Dear colleague,

If the H–H bond is made longer or shorter by δ, does the occupied orbital swell or shrink, how does the electron density at the protons respond, and how much energy does the orbital save by changing its shape? To leading order in δ, the signs and sizes follow from one linear equation, solved at a single bond length.

I assume clamped nuclei, nonrelativistic closed-shell Hartree–Fock theory, real orbitals and a real perturbation x. The units are atomic: bohr (a₀) and hartree (E_h). Indices i, j, k, l label occupied orbitals, a, b virtual ones and p, q, r, s either kind. The integral (pq|rs) is the Coulomb repulsion between the distributions φ_pφ_q and φ_rφ_s. With h the kinetic energy plus nuclear attraction, the Fock matrix is

F_pq = h_pq + Σ_k [2(pq|kk) − (pk|qk)].

At the reference point it is diagonal, with orbital energies ε_p.

An orbital φ_p = Σ_μ C_μp χ_μ changes because the basis functions χ_μ ride on the nuclei and because the coefficients readjust. A superscript x marks a skeleton derivative, taken at fixed coefficients: Sˣ for the overlap matrix, F⁽ˣ⁾ for the Fock matrix. The readjustment defines U through dC_μp/dx = Σ_r C_μr U_rp. The orbitals stay orthonormal if

U_pq + U_qp + Sˣ_pq = 0.   (1)

They stay self-consistent if F_ai remains zero. To first order this requires

F⁽ˣ⁾_ai + ε_a U_ai + ε_i U_ia + Σ_rk [4(ai|rk) − (ar|ik) − (ak|ir)] U_rk = 0.

By (1), U_ia = −U_ai − Sˣ_ai. The bracket is symmetric in r and k, so for occupied r only the symmetric part of U_rk contributes, and that is −½Sˣ_rk. Moving the known terms to the right gives the coupled-perturbed Hartree–Fock (CPHF) equations,

(ε_a − ε_i)U_ai + Σ_bj [4(ai|bj) − (ab|ij) − (aj|ib)] U_bj
= −F⁽ˣ⁾_ai + ε_i Sˣ_ai + Σ_kl Sˣ_kl [2(ai|kl) − (ak|il)].   (2)

They fix U_ai provided the matrix on the left is nonsingular. For a basis that does not move, both overlap terms vanish.

Now take H₂, with x the bond length R and the reference R₀ = 1.4 a₀. The 6-31G basis puts two functions on each proton, built from normalised Gaussians proportional to exp(−αr²), with r the distance from that proton. The inner function has exponents 18.7311370, 2.8253937 and 0.6401217 a₀⁻², with coefficients 0.03349460, 0.23472695 and 0.81375733. The outer one is a single Gaussian of exponent 0.1612778 a₀⁻². All numbers below belong to this model.

I follow the solution that keeps inversion symmetry. It involves two combinations: g₁, the sum of the two inner functions, and g₂, the sum of the two outer ones. For a doubly occupied, unnormalised orbital φ the energy is

E = 2h_φφ/S_φφ + (φφ|φφ)/S_φφ² + 1/R.   (3)

Minimising at R₀ and normalising gives φ_i = c₁g₁ + c₂g₂, with c₁ = 0.327, c₂ = 0.272 and ε_i = −0.596 E_h. The one virtual orbital of the same symmetry is φ_a = v₁g₁ + v₂g₂, with v₁ = −0.767, v₂ = 0.686 and ε_a = 0.775 E_h. I have chosen its sign so that it is negative at the protons and positive far outside. Writing U for U_ai, I can reduce (2) to

DU = B,   (4)
D = ε_a − ε_i + 3(ai|ai) − (aa|ii),
B = −F⁽ˣ⁾_ai + ε_i Sˣ_ai + Sˣ_ii (ai|ii).

Three effects follow from U. The first is the change of shape, which I measure by the outer-to-inner ratio t = c₂/c₁, equal to 0.832 at R₀. Since dc_n/dR = −½Sˣ_ii c_n + Uv_n for n = 1, 2,

dt/dR = U(c₁v₂ − c₂v₁)/c₁².   (5)

The second concerns the density at a proton's position N, ρ = 2φ_i(N)². With φˣ_i(N) the derivative of φ_i(N) at fixed coefficients, taken while following that proton,

d ln ρ/dR = 2φˣ_i(N)/φ_i(N) − Sˣ_ii + 2Uφ_a(N)/φ_i(N).   (6)

The third is the energy of relaxation. Insert φ = φ_i + θφ_a into (3), with the reference coefficients but the integrals at R₀ + δ. Expanding to second order and using F_ai = 0 gives

E = E_fix(δ) + 2Dθ² − 4Bθδ,

where E_fix is the energy with t frozen. The minimum over θ lies at θ = Uδ, and it differs from E_fix by

W = −2DU²δ².   (7)

Here is what I expect before solving (4). The curvature of the energy in θ is 4D, which is positive at our minimum, so U has the sign of B. The product φ_aφ_i integrates to zero: it has a negative lobe around the protons and a positive lobe outside. By the Cauchy–Schwarz inequality each lobe integrates to at most ½ in magnitude.

Seen from one proton, a stretch takes the other away, and the electron's potential energy −1/R due to that neighbour rises at the rate 1/R². For a rough estimate, give each lobe the full ½ and let the inner lobe feel this rise and the outer lobe none. Drop every other contribution to B, and keep just the orbital gap in D. Then

U ≈ +1/[2R₀²(ε_a − ε_i)] = 0.19 a₀⁻¹.

The factor multiplying U in (5) is positive, so a stretch should raise t: the less strongly attracted electrons spread outward. A compression should draw them in.

In (6) the first term is negative, because the neighbour's basis functions withdraw from the proton. The second is positive, because the overlaps fall and normalisation raises the coefficients. The third is negative for positive U, since φ_a(N) is negative. With the estimated U the sum is −0.73 a₀⁻¹, so a stretch should lower the density.

By (7), W is negative for stretch and compression alike, and doubling δ should quadruple it.

Now the calculation, with the integrals differentiated by central differences of step 0.001 a₀. The gap is 1.37 E_h and the two-electron terms add −0.204 E_h, so D = 1.17 E_h. Being negative, these terms enlarge the response. The three terms of B, in the order written in (4), are 0.242, −0.0952 and 0.0328 E_h/a₀, and their sum is 0.180 E_h/a₀. Hence

U = 0.154 a₀⁻¹,

which has the expected sign and is 0.83 times the estimate. The two overlap terms together oppose the skeleton Fock term; omitting them would make U too large by 35 percent.

Equation (5) gives dt/dR = 0.624 a₀⁻¹. The three terms of (6) are −0.397, 0.196 and −0.438 a₀⁻¹, so d ln ρ/dR = −0.639 a₀⁻¹.

Below are one compression and two stretches. Each line gives three values: the rough estimate, the CPHF prediction, and the outcome of minimising (3) afresh at R₀ + δ. The predictions are of first order in δ for t and ln ρ, and of second order for W.

Change in t
δ = −0.10 a₀:   -0.075;   -0.0624;   -0.0616
δ = +0.05 a₀:   0.038;   0.0312;   0.0314
δ = +0.20 a₀:   0.151;   0.1248;   0.1279

Change in ln ρ
δ = −0.10 a₀:   0.073;   0.0639;   0.0657
δ = +0.05 a₀:   -0.037;   -0.0319;   -0.0315
δ = +0.20 a₀:   -0.146;   -0.1277;   -0.1211

Relaxation energy W, in millihartree
δ = −0.10 a₀:   −0.95;   −0.553;   −0.585
δ = +0.05 a₀:   −0.24;   −0.138;   −0.134
δ = +0.20 a₀:   −3.8;   −2.21;   −1.98

Every sign is the one reasoned out above. For the smallest displacement, all three CPHF predictions lie within ten percent of the fresh minimisation.

How far from R₀ does the quadratic law (7) hold? The plot shows W against δ, with D and U held at their values for R₀ = 1.4 a₀, together with the rough estimate and the three fresh minimisations. The CPHF parabola slightly understates the energy saved on compression and overstates it by 12 percent at the longest stretch, while the rough estimate lies well below all three points.

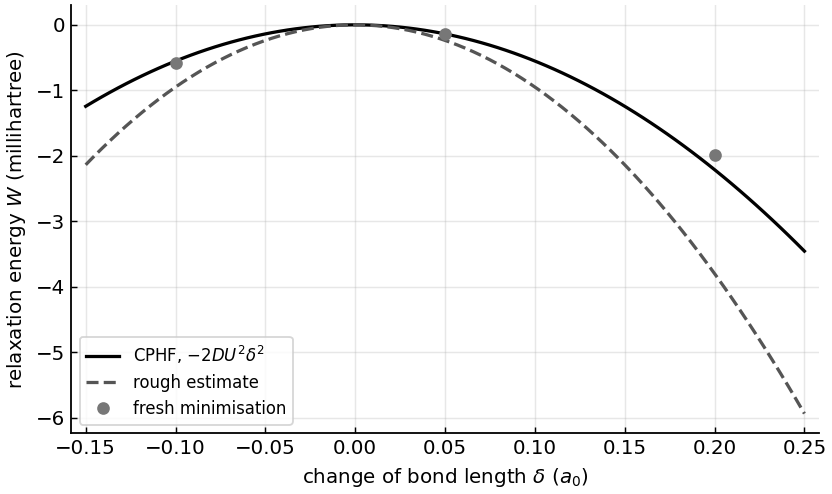

A stretch therefore swells the orbital and lowers the density at the protons, and the change of shape supplies 69 percent of that density slope. The same change of shape softens the bond: by (7) it lowers the curvature d²E/dR² at R₀ by 4DU², from 769 N/m with t frozen to 597 N/m.

With best regards